Poole to Poole–Frenkel crossover in a two-trap model

An electric field F lowers the barrier that holds an electron in a Coulombic trap. For traps a distance a apart, the barrier falls by qFa/2 at low field (Poole law) and as √F at high field (Poole–Frenkel law), with a crossover at F_c = q/(πεa²). Two traps and one electron are enough to derive both laws and the curve that joins them.

The model

We use SI units, with q the elementary charge and ε = ε_r ε₀ the permittivity of a uniform dielectric. There are four premises.

1. The traps sit at x = 0 and x = a. Each is neutral when filled and a point charge +q when empty. The electron starts at x = 0, and the other trap is empty.
2. A uniform field of magnitude F pushes the electron along the axis towards x = a.
3. An isolated trap has depth φ. Its bound state is pointlike, so the level shifts by the potential energy that the field and the neighbour produce at its centre.
4. The electron escapes over a barrier B at the rate ν exp(−B/k_BT), with constant ν and B ≫ k_BT, where k_BT is the thermal energy.

Between the traps the electron has the potential energy

U(x) = −(q²/(4πε)) [1/x + 1/(a − x)] − qFx.

Its maximum along the axis, at x_s, is a saddle, because moving off the axis raises U. The starting level lies at −φ − q²/(4πεa). The barrier is the difference, written B = φ − Δ, where Δ is the lowering relative to an isolated trap at zero field.

Define the scales and reduced variables

F_c = q/(πεa²), W = qF_c a = q²/(πεa), f = F/F_c, s = x/a.

Maximising U then amounts to finding the minimum

Δ/W = min g(s), with g(s) = 1/(4s) + fs + s/(4(1 − s)) and 0 < s < 1.

The first two terms describe an isolated trap in the field. The third is the neighbour's contribution, including its shift of the starting level.

Solution in closed form

The function g is convex, so it has one minimum. Setting dg/ds = 0 gives 4f = 1/s² − 1/(1 − s)². Write the saddle position as x_s = (a/2)(1 − t). Substitution gives

f = 4t/(1 − t²)²,

Δ/W = 3/4 + t(2 + t + t²)/[(1 − t)(1 + t)²].

As t runs from 0 to 1, the field rises from zero to infinity and the saddle moves from the midpoint towards the starting trap. Since g is stationary at the saddle, the slope follows from its explicit dependence on f:

dΔ/dF = qx_s.

The saddle distance is thus the lever arm through which the field acts.

The two limits

For f ≪ 1, t ≈ f/4 and the saddle stays near the midpoint. Integrating the slope gives Δ/W = 3/4 + f/2 − f²/16 + …, whose first two terms are the Poole law:

Δ_P = 3W/4 + qFa/2.

The constant 3W/4 is the lowering that the overlapping wells produce at zero field.

For f ≫ 1 the saddle approaches that of an isolated trap, s = 1/(2√f). Inserting this in g gives Δ/W = √f + 1/(8√f) + …, whose leading term is the Poole–Frenkel law:

Δ_PF = W√f = β√F, with β = √(q³/(πε)).

The spacing has dropped out of this term.

The crossover

The limiting lever arms are a/2 and a/(2√f). They are equal at f = 1, where the isolated-trap saddle falls on the midpoint. This is the crossover field F_c = q/(πεa²) of the general statement.

The two laws have equal slopes there, but they do not intersect:

(Δ_P − Δ_PF)/W = 1/4 + (√f − 1)²/2.

F_c marks their closest approach, with a gap of W/4. The two-trap result lies between them. It cannot exceed Δ_P = W g(1/2), because it is the minimum of Wg. It exceeds Δ_PF, because the third term of g is positive and the first two sum to at least √f.

The two-trap curve follows the Poole line at low field, bends away from it around F_c and then approaches the Poole–Frenkel curve from above. The plot shows the three lowerings as Δ/W against f, a form that holds for any spacing and permittivity. At f = 1, where the two laws come closest, the two-trap lowering is 1.19 W, between the Poole value 5W/4 and the Poole–Frenkel value W.

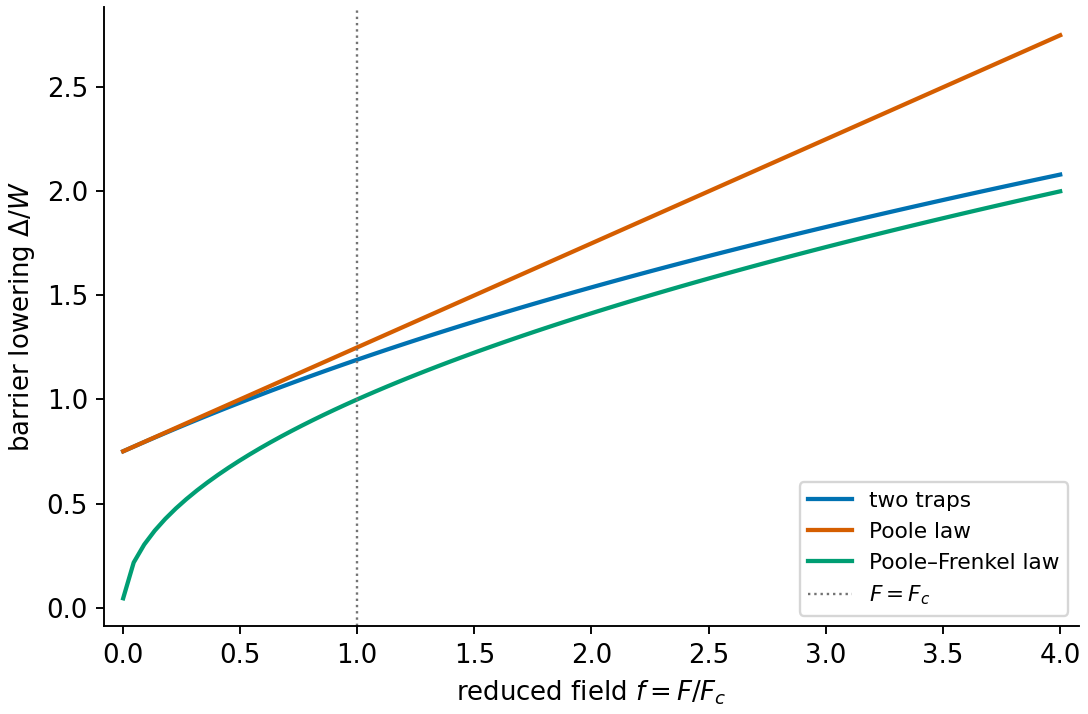

On a plot of k_BT ln(rate) against √F, the local slope is 2qx_s√F. Equating it to √(q³/(πε_app)) defines an apparent permittivity:

ε_app/ε = (1 + t)²/(4t).

This ratio exceeds 1 and tends to 1 at high field.

Numbers for a storage nitride

Take a model Si₃N₄ layer with trap density N = 10²⁰ cm⁻³ and set a = N^(−1/3) = 2.15 nm. Assume ε_r = 4 and φ = 1.5 eV; the results below belong to this model. Then W = 0.668 eV, the zero-field barrier is 0.999 eV, and

F_c = 3.10 MV/cm.

f | F (MV/cm) | x_s/a | Δ (eV) | Δ_P (eV) | Δ_PF (eV) | ε_app/ε
0.1 | 0.310 | 0.488 | 0.534 | 0.535 | 0.211 | 10.5
0.3 | 0.931 | 0.463 | 0.598 | 0.602 | 0.366 | 3.89
1 | 3.10 | 0.387 | 0.796 | 0.835 | 0.668 | 1.67
3 | 9.31 | 0.269 | 1.222 | 1.504 | 1.158 | 1.16

At T = 300 K the barrier exceeds 10 k_BT in every row, in keeping with premise 4. At F_c the Poole law overestimates the two-trap escape rate by a factor of 4.6, and the Poole–Frenkel law underestimates it by a factor of 140. A Poole–Frenkel slope read at that field returns a relative permittivity of 6.66 instead of 4.

Since F_c = qN^(2/3)/(πε), fewer traps mean an earlier crossover: at N = 10¹⁹ cm⁻³ it lies at 0.668 MV/cm.